\section{Thermal energy floor of charge-domain dot products}

A charge-domain array evaluates a dot product by placing on each of $N$ capacitors a voltage proportional to one product and then joining the capacitors, so that conservation of charge forms the mean. Each capacitor also retains a random thermal charge when its switch opens. We derive the resulting output noise, the capacitance needed to hold that noise at or below the quantisation error of a $B$-bit output, and the energy drawn in charging that capacitance.

\subsection{Premises and conventions}

One column of the array has $N$ rows. Row $i$ receives an input $x_i$, a real number in $[0,1]$, and stores a weight $w_i\in\{0,1\}$. The column is to evaluate the normalised dot product
\begin{equation}
y=\frac{1}{N}\sum_{i=1}^{N}w_i x_i ,\qquad 0\le y\le 1 .
\label{eq:cd-dot}
\end{equation}
One evaluation counts as $N$ multiply-accumulate operations (MACs). The full-scale voltage is $V$, and the ideal output is $s=Vy$. Boltzmann's constant is $k$ and the absolute temperature is $T$. Angle brackets denote an average over the thermal noise and, where the data are treated as random, over the data as well. The model rests on six premises.

\begin{enumerate}
\item \emph{Capacitors.} Each row has a linear capacitor of the same capacitance $C$, with one plate grounded. There is no other capacitance in the column. Charge is a continuous classical variable.

\item \emph{Cycle.} An evaluation has three phases. In the reset phase each capacitor is connected to ground. In the drive phase capacitor $i$ is connected to a noiseless source of voltage $u_i=Vw_ix_i$. In the sharing phase all capacitors are connected to one output node. Reset and drive are carried to completion, meaning that we take the limit in which their durations are long compared with the time constant of a row.

\item \emph{Switches.} A closed switch is a resistance $R$ at temperature $T$, in series with its Johnson--Nyquist noise voltage $\xi_i(t)$. This voltage is Gaussian and white, has zero mean, and is independent of the data and of the noise of every other switch:
\begin{equation}
\langle \xi_i(t)\,\xi_j(t')\rangle=2kTR\,\delta_{ij}\,\delta(t-t') .
\label{eq:cd-johnson}
\end{equation}
The corresponding one-sided spectral density is $4kTR$. An open switch passes no current. Switching is instantaneous and injects no charge.

\item \emph{Readout.} The converter draws no current and adds no noise. It averages the voltage of the output node over a read time $t_r$ and quantises the average with the step
\begin{equation}
\Delta=\frac{V}{2^{B}} ,
\label{eq:cd-step}
\end{equation}
so that $2^B$ equal intervals cover $[0,V]$. It reports the midpoint of the interval in which the average lies. The staircase continues with the same step beyond both ends of the range, so that a noisy sample is not clipped.

\item \emph{Data.} When errors are averaged over the data, the position of $s$ within its quantisation interval is uniformly distributed.

\item \emph{Supply.} Each source $u_i$ is a series element fed from a single supply of voltage $V_s\ge V$, so the charge delivered to a capacitor equals the charge drawn from that supply. The reset sends the charge to ground. The energy counted is that which the supply delivers along this path; the control of the switches, the storage of the weights and the converter are outside the count.
\end{enumerate}

\subsection{The noise sampled on one capacitor}

During the drive phase the current into capacitor $i$ is the voltage across the resistance divided by $R$. With $v_i$ the capacitor voltage and $\tau=RC$, this gives
\begin{equation}
\tau\,\frac{dv_i}{dt}=u_i-v_i+\xi_i(t).
\label{eq:cd-langevin}
\end{equation}
Multiplying by the integrating factor $e^{t/\tau}$ and integrating from the start of the phase, $t=0$, we obtain
\begin{equation}
v_i(t)=u_i+\bigl[v_i(0)-u_i\bigr]e^{-t/\tau}
+\frac{1}{\tau}\int_0^t e^{-(t-t')/\tau}\,\xi_i(t')\,dt' .
\label{eq:cd-solution}
\end{equation}
The last term has zero mean. It is Gaussian, being linear in $\xi_i$, and it is independent of $v_i(0)$, which was fixed by noise at earlier times. Its mean square is a double integral over two times. The delta function in Eq.~\eqref{eq:cd-johnson} removes one of the integrations and leaves
\begin{equation}
\frac{2kTR}{\tau^2}\int_0^t e^{-2(t-t')/\tau}\,dt'
=\frac{kTR}{\tau}\bigl(1-e^{-2t/\tau}\bigr)
=\frac{kT}{C}\bigl(1-e^{-2t/\tau}\bigr).
\label{eq:cd-build}
\end{equation}
In a completed phase $t/\tau\to\infty$. The term containing $v_i(0)$ then vanishes, and with it all memory of the preceding cycle. Opening the switch changes no charge, so the voltage left on the capacitor is
\begin{equation}
v_i=u_i+\eta_i ,\qquad
\langle\eta_i\rangle=0,\qquad
\langle\eta_i\eta_j\rangle=\frac{kT}{C}\,\delta_{ij}.
\label{eq:cd-ktc}
\end{equation}
The errors $\eta_i$ of different rows are independent because they are built from the noise of different switches. They do not depend on $u_i$, so a row whose product is zero contributes the same noise as a row driven to full scale. The resistance has cancelled: the strength of the noise is proportional to $R$, while the bandwidth of the row is proportional to $1/R$.

The Boltzmann distribution gives the same variance. Moving a charge $Cv_i$ from the source to the capacitor changes their joint energy by
\begin{equation}
\tfrac12Cv_i^2-u_iCv_i=\tfrac12C(v_i-u_i)^2-\tfrac12Cu_i^2 .
\end{equation}
The equilibrium probability density is therefore proportional to $\exp[-C(v_i-u_i)^2/2kT]$, a Gaussian of mean $u_i$ and variance $kT/C$. Setting $u_i=0$ shows that a completed reset leaves each capacitor with zero mean voltage and this same variance.

\subsection{Charge sharing and readout}

In the sharing phase each capacitor is joined through its switch to the output node, whose voltage is $v_o$. The row equations become
\begin{equation}
\tau\,\frac{dv_i}{dt}=v_o-v_i+\xi_i(t),
\label{eq:cd-share}
\end{equation}
where $\xi_i$ now belongs to the sharing switch. Let an overbar denote the mean over the rows, as in $\bar v=N^{-1}\sum_i v_i$. The output node has no capacitance and the converter draws no current, so by Kirchhoff's current law the $N$ switch currents add to zero. Summing Eq.~\eqref{eq:cd-share} over the rows thus yields two relations,
\begin{equation}
\frac{d\bar v}{dt}=0,\qquad v_o=\bar v-\bar\xi(t).
\label{eq:cd-node}
\end{equation}
The first expresses conservation of the total charge $NC\bar v$. Substituting the second into Eq.~\eqref{eq:cd-share} gives
\begin{equation}
\tau\,\frac{d}{dt}(v_i-\bar v)=-(v_i-\bar v)+(\xi_i-\bar\xi).
\end{equation}
The differences between the capacitors relax with the time constant $\tau$ and are kept fluctuating by the sharing switches. These fluctuations move charge from row to row and leave $\bar v$ unchanged.

Hence $\bar v$ keeps the value it had at the end of the drive phase. By Eqs.~\eqref{eq:cd-dot} and \eqref{eq:cd-ktc},
\begin{equation}
\bar v=s+\bar\eta,\qquad
\langle\bar\eta^{\,2}\rangle
=\frac{1}{N^2}\sum_{i,j}\langle\eta_i\eta_j\rangle
=\frac{kT}{NC}.
\label{eq:cd-mean}
\end{equation}
The column therefore carries the dot product with the noise of a single capacitor of capacitance $NC$. Since $\bar\eta$ is constant throughout the sharing phase, averaging the output for a longer time does not reduce it.

The voltage presented to the quantiser is the time average of $v_o$. We write it as $s+n$, where Eqs.~\eqref{eq:cd-node} and \eqref{eq:cd-mean} give the thermal error
\begin{equation}
n=\bar\eta-\frac{1}{t_r}\int_0^{t_r}\bar\xi(t)\,dt ,
\end{equation}
with time counted from the start of the read. The two terms are independent, because $\bar\eta$ was fixed before sharing began. From Eq.~\eqref{eq:cd-johnson}, $\langle\bar\xi(t)\bar\xi(t')\rangle=(2kTR/N)\,\delta(t-t')$. The integral thus has variance $2kTRt_r/N$, and $n$ is a Gaussian variable of zero mean and variance
\begin{equation}
\sigma^2=\frac{kT}{NC}+\frac{2kTR}{Nt_r}
=\frac{kT}{NC}\left(1+\frac{2RC}{t_r}\right).
\label{eq:cd-sigma}
\end{equation}
It follows that $\sigma^2\ge kT/(NC)$ for every read time. The lower bound is approached in the limit $t_r/RC\to\infty$, which we call the slow-read limit.

\subsection{The quantisation variance}

Let $\operatorname{frac}(z)=z-\lfloor z\rfloor$ denote the fractional part of $z$. By premise 4 the reported voltage is
\begin{equation}
\hat s=\Delta\left(\left\lfloor\frac{s+n}{\Delta}\right\rfloor+\frac12\right)=s+n+q,
\qquad
q=\Delta\left[\frac12-\operatorname{frac}\!\left(\frac{s+n}{\Delta}\right)\right],
\label{eq:cd-quantiser}
\end{equation}
where $q$ is the quantisation error. By premise 5 the variable $\theta=\operatorname{frac}(s/\Delta)$ is uniform on $[0,1)$, and by premise 3 it is independent of $n$. For a fixed $n$, the map $\theta\mapsto\operatorname{frac}(\theta+n/\Delta)$ cuts the unit interval in two and exchanges the pieces without changing their lengths, so it preserves the uniform distribution. The error $q$ is consequently uniform between $-\Delta/2$ and $\Delta/2$ whatever the value of $n$. It is therefore independent of $n$, its mean is zero, and its variance is
\begin{equation}
\sigma_q^2=\frac{1}{\Delta}\int_{-\Delta/2}^{\Delta/2}q^2\,dq
=\frac{\Delta^2}{12}=\frac{V^2}{12\cdot4^{B}} .
\label{eq:cd-quant}
\end{equation}
Independence and zero means remove the cross term from the mean square of $n+q$. The total error of the reported result is then
\begin{equation}
\bigl\langle(\hat s-s)^2\bigr\rangle=\sigma^2+\frac{\Delta^2}{12}.
\label{eq:cd-total}
\end{equation}

\subsection{The condition on the capacitance}

We adopt as the criterion for a $B$-bit output that the thermal variance shall not exceed the quantisation variance,
\begin{equation}
\sigma^2\le\frac{\Delta^2}{12}.
\label{eq:cd-criterion}
\end{equation}
Combining it with Eqs.~\eqref{eq:cd-sigma} and \eqref{eq:cd-quant} gives
\begin{equation}
\frac{kT}{NC}\le\sigma^2\le\frac{V^2}{12\cdot4^{B}} .
\end{equation}
Multiplying the outer members by $12\cdot4^B NC$ produces the central inequality,
\begin{equation}
NCV^2\ \ge\ E_0\equiv12\,kT\,4^{B}.
\label{eq:cd-floor}
\end{equation}
Equality holds when the two variances are equal in the slow-read limit. The capacitance per row is then
\begin{equation}
C_0=\frac{12\,kT\,4^{B}}{NV^2}.
\label{eq:cd-czero}
\end{equation}
For a finite read time, dividing Eq.~\eqref{eq:cd-criterion} by $kT/N$ turns it into $1/C+2R/t_r\le1/C_0$. This has a solution if $t_r>2RC_0$, namely
\begin{equation}
C\ \ge\ C_1\equiv\frac{C_0}{1-2RC_0/t_r}.
\label{eq:cd-finite}
\end{equation}
If $t_r\le2RC_0$, the noise of the sharing switches by itself uses up the allowed variance, and no finite capacitance meets the criterion.

\subsection{The energy drawn in one cycle}

To relate $NCV^2$ to an energy cost, we follow the charge through a cycle. After the reset the mean voltage of each capacitor is zero. The average of Eq.~\eqref{eq:cd-solution} is then $u_i(1-e^{-t/\tau})$, and the mean charging current is $(u_i/R)\,e^{-t/\tau}$. By premise 6 this current comes from the supply, which delivers to row $i$ the mean energy
\begin{equation}
E_i=\int_0^\infty V_s\,\frac{u_i}{R}\,e^{-t/\tau}\,dt=CV_su_i .
\end{equation}
The supply is disconnected in the other two phases. Since $\sum_iu_i=NVy$, the energy of an evaluation is
\begin{equation}
E=\sum_{i=1}^N E_i=\frac{V_s}{V}\,y\,NCV^2 .
\label{eq:cd-energy}
\end{equation}

All of this energy becomes heat within the cycle, as the mean voltages and currents show. In the drive phase the series element of row $i$ passes the charge $Cu_i$ across the voltage drop $V_s-u_i$. The switch dissipates $\int_0^\infty(u_i^2/R)\,e^{-2t/\tau}dt=\tfrac12Cu_i^2$, and an equal amount is stored on the capacitor. Sharing, when carried to completion, brings every mean voltage to $s$ and lowers the stored energy by $\tfrac12C\sum_iu_i^2-\tfrac12NCs^2=\tfrac12C\sum_i(u_i-s)^2$. The reset dissipates the remaining $\tfrac12NCs^2$. The four amounts of heat add to
\begin{equation}
C\sum_i(V_s-u_i)u_i+\frac{C}{2}\sum_iu_i^2
+\frac{C}{2}\sum_i(u_i-s)^2+\frac{NC}{2}s^2
=CV_s\sum_iu_i=E .
\label{eq:cd-balance}
\end{equation}
The thermal part of the stored energy is $\tfrac12C\cdot kT/C=\tfrac12kT$ per capacitor at the end of every reset, so it makes no net contribution over a cycle.

For a full-scale evaluation, $y=1$, with the lowest permitted supply, $V_s=V$, Eq.~\eqref{eq:cd-energy} gives $E=NCV^2$. The quantity bounded in Eq.~\eqref{eq:cd-floor} is thus the energy drawn from the supply in a full-scale cycle. It is twice the energy $\tfrac12NCV^2$ that the signal stores on the capacitors. A higher supply voltage increases the energy drawn. Under premises 1--6 and the criterion \eqref{eq:cd-criterion}, the full-scale energy $E_{\mathrm{FS}}$ of a column and its share per MAC therefore obey
\begin{equation}
\boxed{\;E_{\mathrm{FS}}\ge E_0=12\,kT\,4^{B},\qquad
\frac{E_{\mathrm{FS}}}{N}\ge\varepsilon_0=\frac{12\,kT\,4^{B}}{N}\;}
\label{eq:cd-result}
\end{equation}
For other data Eq.~\eqref{eq:cd-energy} gives $E\ge yE_0$, and the average over a set of data is at least $\langle y\rangle E_0$.

The floor $E_0$ is proportional to the temperature and grows fourfold with each added bit. It contains neither $R$ nor $N$ nor $V$. Halving the full scale halves the step, so the noise variance must fall by a factor of four and the capacitance must rise by that factor, which leaves $CV^2$ unchanged.

\subsection{Consequences}

\paragraph{Accuracy at the floor.}
Define the effective resolution $B_{\mathrm{eff}}$ as the number of bits of a noiseless quantiser with the same range and the same total error, so that $\langle(\hat s-s)^2\rangle=V^2/(12\cdot4^{B_{\mathrm{eff}}})$. Equations~\eqref{eq:cd-total} and \eqref{eq:cd-sigma} give
\begin{equation}
4^{-B_{\mathrm{eff}}}=4^{-B}+\frac{12\sigma^2}{V^2}
\ \ge\ 4^{-B}+\frac{12\,kT}{NCV^2}.
\label{eq:cd-beff}
\end{equation}
At the floor the two terms are equal, and $B_{\mathrm{eff}}=B-\tfrac12$. Dropping the positive term $4^{-B}$ shows that $NCV^2>12\,kT\,4^{B_{\mathrm{eff}}}$ for any converter obeying premise 4. A bound of the same form thus applies to the effective resolution, whether or not the criterion \eqref{eq:cd-criterion} is imposed.

The plot below shows $B_{\mathrm{eff}}$ from Eq.~\eqref{eq:cd-beff} against $NCV^2$ in the slow-read limit at $T=77$~K, for converters of 8, 10 and 12 bits. At low energy each curve approaches the thermal bound $\log_4(NCV^2/12kT)$, which gains one bit for each fourfold increase in energy, and at high energy it levels off at $B$. The floor marks the crossover between the two regimes: for $B=10$ it lies at $E_0=13.4$~fJ, where $B_{\mathrm{eff}}=9.5$, and further energy can add at most half a bit.

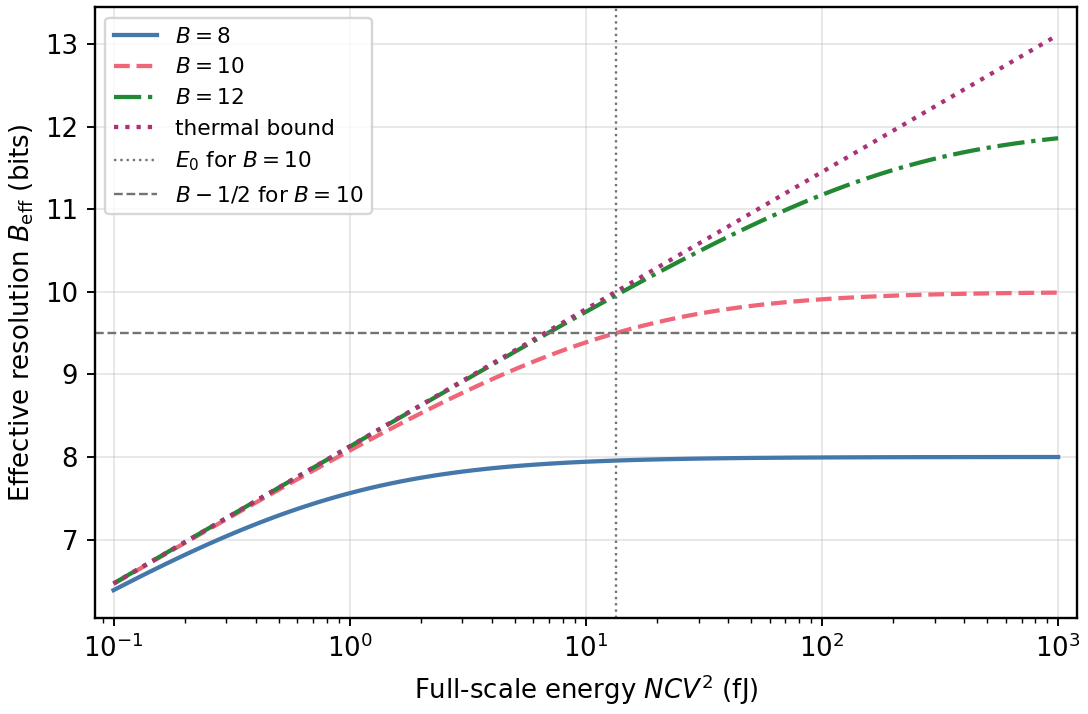

The probability $P$ that noise changes the reported code follows from the uniform distribution of $\theta$. An error with $|n|<\Delta$ carries the sample across a boundary for a fraction $|n|/\Delta$ of the positions within the interval, and a larger error does so for all of them. Averaging over the Gaussian density of $n$ gives
\begin{equation}
\begin{aligned}
P&=\frac{2}{\sqrt{2\pi}\,\sigma}\left[\int_0^\Delta\frac{n}{\Delta}\,e^{-n^2/2\sigma^2}dn
+\int_\Delta^\infty e^{-n^2/2\sigma^2}dn\right]\\
&=\sqrt{\frac{2}{\pi}}\,\frac{\sigma}{\Delta}\Bigl(1-e^{-\Delta^2/2\sigma^2}\Bigr)
+\operatorname{erfc}\!\left(\frac{\Delta}{\sqrt2\,\sigma}\right).
\end{aligned}
\end{equation}
At the floor $\Delta^2/2\sigma^2=6$, and
\begin{equation}
P=\frac{1-e^{-6}}{\sqrt{6\pi}}+\operatorname{erfc}\sqrt6=0.230 ,
\label{eq:cd-prob}
\end{equation}
independently of $N$, $B$ and $T$.

\paragraph{Dependence on the number of rows.}
At fixed $B$ the floor per MAC falls as $1/N$, because the same total capacitance is divided among more rows. The influence of each row on the output also falls as $1/N$. Suppose we require that a change of one product $w_ix_i$ by $1/L$, with $L\ge1$, move the ideal output by at least one step. Then $V/(NL)\ge\Delta$, which means $2^B\ge NL$, and Eq.~\eqref{eq:cd-result} gives
\begin{equation}
\varepsilon_0\ge12\,kT\,NL^2 .
\label{eq:cd-single}
\end{equation}
Under this requirement the floor per MAC rises in proportion to $N$.

Suppose instead that the products are independent random variables of common variance $\gamma^2$, and that we require the variance of $s$ to be at least $S$ times the thermal variance. The variance of $s$ is $V^2\gamma^2/N$, and $\sigma^2\ge kT/(NC)$, so
\begin{equation}
S\le\frac{V^2\gamma^2/N}{kT/(NC)}=\frac{CV^2\gamma^2}{kT},
\qquad\text{or}\qquad
CV^2\ge\frac{S\,kT}{\gamma^2}.
\end{equation}
Under this requirement the bound on the full-scale energy per MAC does not depend on $N$.

\paragraph{The role of the single supply.}
Premise 6 was used for Eq.~\eqref{eq:cd-energy} but not for Eq.~\eqref{eq:cd-floor}. Replace it by a set of rails at the voltages $jV/M$, $j=0,\dots,M$, each able to deliver and to take back charge. In a full-scale cycle let every capacitor be connected to the rails in ascending order for the drive and in descending order for the reset, each step being completed. Each step moves the mean charge $CV/M$. On the way up this charge is drawn from rails $1$ to $M$, and on the way down it is returned to rails $M-1$ to $0$. The net energy drawn per capacitor is
\begin{equation}
\frac{CV}{M}\left(\sum_{j=1}^{M}\frac{jV}{M}-\sum_{j=0}^{M-1}\frac{jV}{M}\right)=\frac{CV^2}{M}.
\end{equation}
The last step of the drive is still described by Eq.~\eqref{eq:cd-langevin}, so the sampled variance remains $kT/C$. The condition \eqref{eq:cd-floor} on $NCV^2$ is therefore unchanged, while the energy drawn is divided by $M$. The energy floor \eqref{eq:cd-result} is a property of the single-supply cycle of premise 6.

\subsection{Numerical illustration}

Consider one column of a macro with $N=256$ rows, operated at $T=77$~K with an output of $B=10$ bits. The thermal energy is $kT=6.64$~meV, and Eq.~\eqref{eq:cd-result} gives
\begin{equation}
E_0=13.4\ \mathrm{fJ},\qquad
\varepsilon_0=0.0523\ \mathrm{fJ}=49152\,kT .
\end{equation}
Of the energy $E_0$ drawn in a full-scale cycle, 6.69~fJ is stored on the capacitors at the end of the drive phase. The effective resolution at the floor is 9.5 bits.

To fix the circuit values, we assume for the model a full scale $V=0.4$~V with $V_s=V$, a switch resistance $R=5000~\Omega$ and a read time $t_r=100$~ps. The step is $\Delta=0.391$~mV, and the criterion \eqref{eq:cd-criterion} allows a root-mean-square thermal error $\Delta/\sqrt{12}=0.113$~mV. Equation~\eqref{eq:cd-czero} gives
\begin{equation}
NC_0=83.6\ \mathrm{fF},\qquad C_0=0.327\ \mathrm{fF}.
\end{equation}
The row time constant is $RC_0=1.63$~ps, so the condition $t_r>2RC_0$ is met. For the assumed read time, Eq.~\eqref{eq:cd-finite} raises the smallest capacitance to $C_1=0.338$~fF and the full-scale energy to $NC_1V^2=13.8$~fJ, which is 3.4 per cent above the floor.

One row with unit weight spans $L=2^B/N=4$ steps of the output, so Eq.~\eqref{eq:cd-single} holds with equality. As model data, let half of the weights be $1$ and let the inputs be independent and uniform on $[0,1]$. The contribution of one such row is uniform over a whole number of steps. Adding the independent contributions of the other rows preserves the uniform distribution of $\theta$, by the argument that follows Eq.~\eqref{eq:cd-quantiser}, so these data satisfy premise 5. Their mean output is $\langle y\rangle=\tfrac14$. In the slow-read limit with $C=C_0$, the model column then draws on average $E_0/4=3.34$~fJ per dot product, or 0.0131~fJ per MAC.